RAMP PROGRAMMING OF A FLOATING-GATE CELL AT CONSTANT TUNNEL CURRENT

1. Result

A floating-gate cell is programmed by Fowler-Nordheim tunnelling while its control-gate voltage rises at the constant rate r > 0. Under the premises of section 2, the following statements hold.

(a) The oxide field E tends to a constant value E*, and the threshold voltage V_T comes to follow the ramp:

    dV_T/dt → r,    I → C_CG r.

Here I is the tunnel current and C_CG is the capacitance between control gate and floating gate.

(b) The steady field is

    E* = B/(2w),    w = W[(B/2) √(A S/(C_CG r))],

where A and B are the Fowler-Nordheim coefficients, S is the tunnel area, and W(z) is the positive solution of W exp(W) = z for z > 0.

(c) A small deviation of the field from E* decays as exp(−t/τ), with

    τ = t_ox E*²/[a r (B + 2E*)] = t_ox B/[4 a r w (1 + w)].

Here t_ox is the tunnel-oxide thickness and a is the control-gate coupling ratio.

(d) Let U = V_CG − ΔV_T be the control-gate voltage less the threshold shift. Its steady value is U* = t_ox E*/a, and the time constant is the slope of this value against ramp rate:

    τ = dU*/dr.

2. Premises and conventions

Electrodes. The floating gate couples to the control gate through C_CG and to the other electrodes through capacitances C_i. All capacitances are constant. Their sum is C_T = C_CG + Σ C_i, and a = C_CG/C_T. During programming, the channel and all electrodes other than the control gate are at zero potential.

Charge. Q is the charge on the floating gate, negative when electrons are stored, and it is treated as a continuous variable. Charge reaches or leaves the floating gate through the tunnel oxide alone.

Field. The voltage V_FG between floating gate and channel drops entirely across the tunnel oxide, and the field is uniform: E = V_FG/t_ox. Built-in voltages are set to zero. Positive E drives electrons from the channel to the floating gate.

Tunnelling. For E > 0 the magnitude of the current density is

    J(E) = A E² exp(−B/E),    (1)

with constant A > 0 and B > 0. The current I = S J(E) is counted positive when electrons enter the floating gate. The oxide does not trap charge.

Threshold. V_T(t) is the threshold voltage that a read operation would find with the charge Q(t) present. The read operation uses fixed voltages on the other electrodes, and the cell turns on at a fixed floating-gate potential V_on. The shift ΔV_T is measured from the threshold at Q = 0.

Ramp. V_CG(t) = V_0 + r t for t ≥ 0, and the field at t = 0 is positive. Limits refer to a ramp that continues without end.

3. Proof

Step 1: floating-gate potential. The charge on the floating gate is the sum of the charges on its capacitances. With the other electrodes at zero,

    Q = C_CG (V_FG − V_CG) + (C_T − C_CG) V_FG = C_T V_FG − C_CG V_CG.

Solving for V_FG and using C_T = C_CG/a gives

    V_FG = a (V_CG + Q/C_CG).    (2)

Step 2: threshold shift. In the read operation the electrodes have fixed potentials V_i, and at threshold V_CG = V_T and V_FG = V_on. The same charge balance reads

    Q = C_CG (V_on − V_T) + Σ C_i (V_on − V_i).

All terms on the right except the one with V_T are fixed. Subtracting the balance for Q = 0 therefore leaves

    ΔV_T = −Q/C_CG.    (3)

Stored electrons make Q negative and raise the threshold. Insertion of (3) in (2) gives V_FG = a (V_CG − ΔV_T) = a U, and hence

    E = a U/t_ox.    (4)

Step 3: equation of motion. Electrons entering the floating gate lower its charge, so dQ/dt = −I. The time derivative of (3) is then

    dV_T/dt = I/C_CG = S J(E)/C_CG.    (5)

The ramp contributes dV_CG/dt = r. Differentiating (4) and using (5) gives

    dE/dt = (a/t_ox) [r − S J(E)/C_CG].

With the current density j = C_CG r/S this becomes

    dE/dt = (a r/t_ox) [1 − J(E)/j].    (6)

The ramp raises the field, and the arriving electrons lower it.

Step 4: one steady field. The derivative of (1) follows from the product rule:

    J′(E) = A (2E + B) exp(−B/E) = J(E) (B + 2E)/E².    (7)

This is positive for E > 0, so J increases strictly. It tends to zero as E → 0 and grows without bound as E → ∞. There is therefore exactly one positive field E* with

    J(E*) = j.    (8)

To solve (8), put E* = B/(2w) with w > 0. Then

    A B² exp(−2w)/(4w²) = j.

Taking positive square roots and rearranging,

    w exp(w) = (B/2) √(A/j).

This is the definition of w = W[(B/2) √(A/j)]. Since A/j = A S/(C_CG r), statement (b) is proved.

Step 5: approach from any positive starting field. If E < E*, then J(E) < j and (6) gives dE/dt > 0. If E > E*, then J(E) > j and dE/dt < 0. The right side of (6) is smooth for E > 0, so solutions are unique and none can cross the constant solution E = E*. A solution that starts below E* thus rises and stays below E*; one that starts above falls and stays above.

In both cases E(t) is monotonic and bounded, so it has a limit. If that limit differed from E*, the right side of (6) would tend to a nonzero constant, and E would change without bound. This contradicts the bound, so E → E*.

By continuity J(E) → j, and the current tends to S j = C_CG r. Equation (5) then gives dV_T/dt → r. This proves statement (a).

Step 6: decay of small errors. Let δ = E − E*. Taylor expansion of J about E*, with (7) and (8), gives

    J(E)/j = 1 + δ (B + 2E*)/E*² + O(δ²).

Inserted in (6), this yields

    dδ/dt = −(a r/t_ox) [(B + 2E*)/E*²] δ + O(δ²) = −δ/τ + O(δ²),    (9)

    τ = t_ox E*²/[a r (B + 2E*)].    (10)

For a nonzero deviation, division of (9) by δ gives d ln|δ|/dt = −1/τ + O(δ). By step 5, δ tends to zero, so from some time on |δ| falls at least as fast as exp[−t/(2τ)]. The correction O(δ) then has a finite time integral. Consequently δ exp(t/τ) tends to a finite nonzero constant, which is the stated exponential decay.

The second form of τ follows from E* = B/(2w):

    E*²/(B + 2E*) = [B²/(4w²)]/[B (1 + 1/w)] = B/[4w (1 + w)].

This proves statement (c).

The slope of the threshold voltage settles with the same time constant. From (5) and the expansion of J,

    dV_T/dt − r = r [J(E)/j − 1] = t_ox δ/(a τ) + O(δ²).

A field below E* therefore gives a threshold that rises more slowly than the ramp.

Step 7: time constant from the ramp rate. Equation (4) gives U* = t_ox E*/a. Write the steady condition as S J(aU*/t_ox) = C_CG r and differentiate it with respect to r:

    S J′(E*) (a/t_ox) dU*/dr = C_CG.

With (7), and with S J(E*) = C_CG r, this becomes

    dU*/dr = t_ox E*²/[a r (B + 2E*)] = τ.

This proves statement (d). Within the model, the shift of the steady offset U* under a small change of ramp rate thus gives the time constant without a transient measurement. ∎

4. Settling from a large deviation

Equation (6) also gives the time between two fields on the same side of E*. Let u = E/E* = U/U*. Since B/E* = 2w, equation (1) gives

    J(E)/j = g(u) = u² exp[2w (1 − 1/u)].

Separation of variables in (6), with t_ox E*/(a r) = U*/r, then yields

    t = (U*/r) ∫ du/[1 − g(u)],    (11)

taken from the initial value u_0 to the final value u_1. For u_0 < 1 the upper limit u_1 must stay below 1, because the steady field is approached in infinite time.

The threshold shift at time t follows from the definition of U:

    ΔV_T = V_0 + r t − u_1 U*.    (12)

5. Numerical illustration

A model cell has a tunnel oxide of thickness t_ox = 8 nm and is ramped at r = 1 V/s. The following parameters are assumed: a coupling ratio a = 0.6, a control-gate capacitance C_CG = 7.5 × 10⁻¹⁷ F, a square tunnel area with a side of 100 nm, and Fowler-Nordheim coefficients A = 10⁻⁶ A/V² and B = 25 V/nm. The results below belong to this model cell.

Steady current. The tunnel current is

    I = C_CG r = 7.50 × 10⁻¹⁷ A,

which corresponds to 468 electrons per second. Division by the tunnel area gives j = 7.50 × 10⁻⁷ A/cm².

Steady field. Statement (b) gives w = 16.01 and

    E* = B/(2w) = 0.781 V/nm.

The floating gate is then at t_ox E* = 6.24 V, and the steady offset between control-gate voltage and threshold shift is

    U* = t_ox E*/a = 10.4 V.

Step 5, the approach to the steady field, is illustrated by the threshold slope dV_T/dt = S J(E)/C_CG plotted against the oxide field E, with C_CG, S, A and B fixed at the values of the model cell and the ramp rate at r = 1 V/s. The curve crosses the ramp rate at E* = 0.781 V/nm. To the left of the crossing the threshold rises more slowly than the control gate and the field grows; to the right it rises faster and the field falls, so both sides lead back to E*.

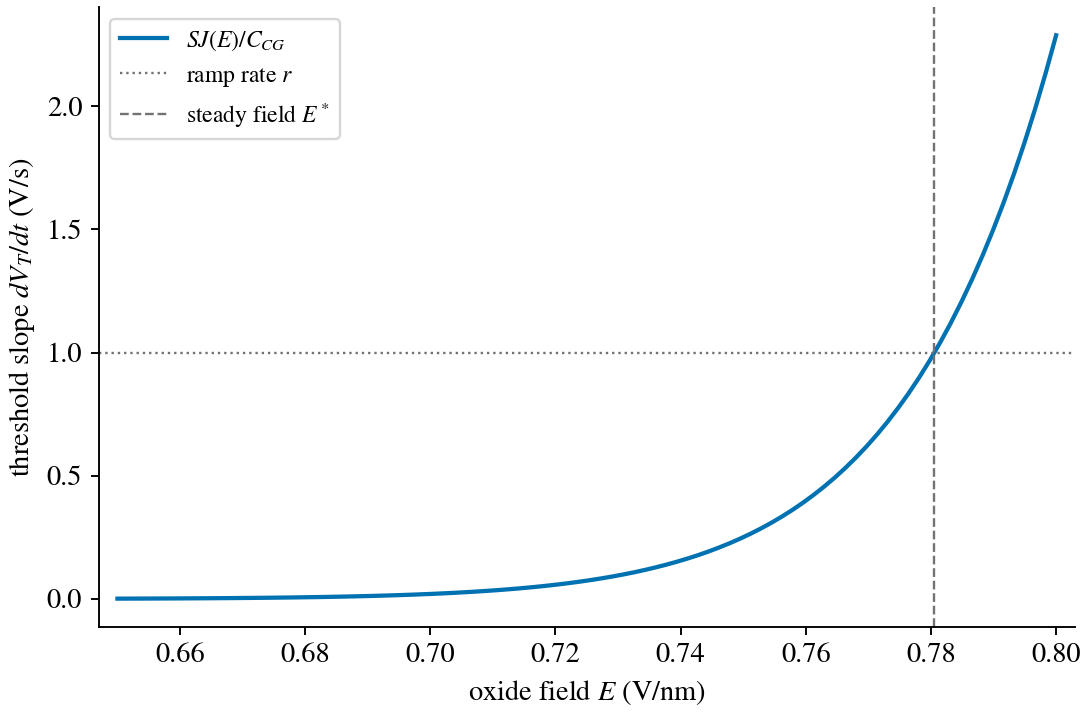

Time constant. Equation (10) gives

    τ = 0.306 s.

During one time constant the control gate rises by r τ = 0.306 V.

Start of the ramp. Let the cell be uncharged at t = 0 and the ramp start from V_0 = 5 V. Then ΔV_T = 0 and U = V_0, so u_0 = V_0/U* = 0.480. Integral (11), taken up to u_1 = 0.999, gives a settling time of 6.41 s. At that moment the control gate is at 11.4 V, and (12) gives a threshold shift of 1.01 V. The threshold rises at r g(u_1) = 0.967 V/s, against a ramp rate of 1 V/s.

Change of ramp rate. If the rate is doubled, statement (b) gives a steady offset of 10.6 V, an increase of 0.216 V. The settled threshold then follows the ramp at 2 V/s, and the tunnel current is 1.50 × 10⁻¹⁶ A.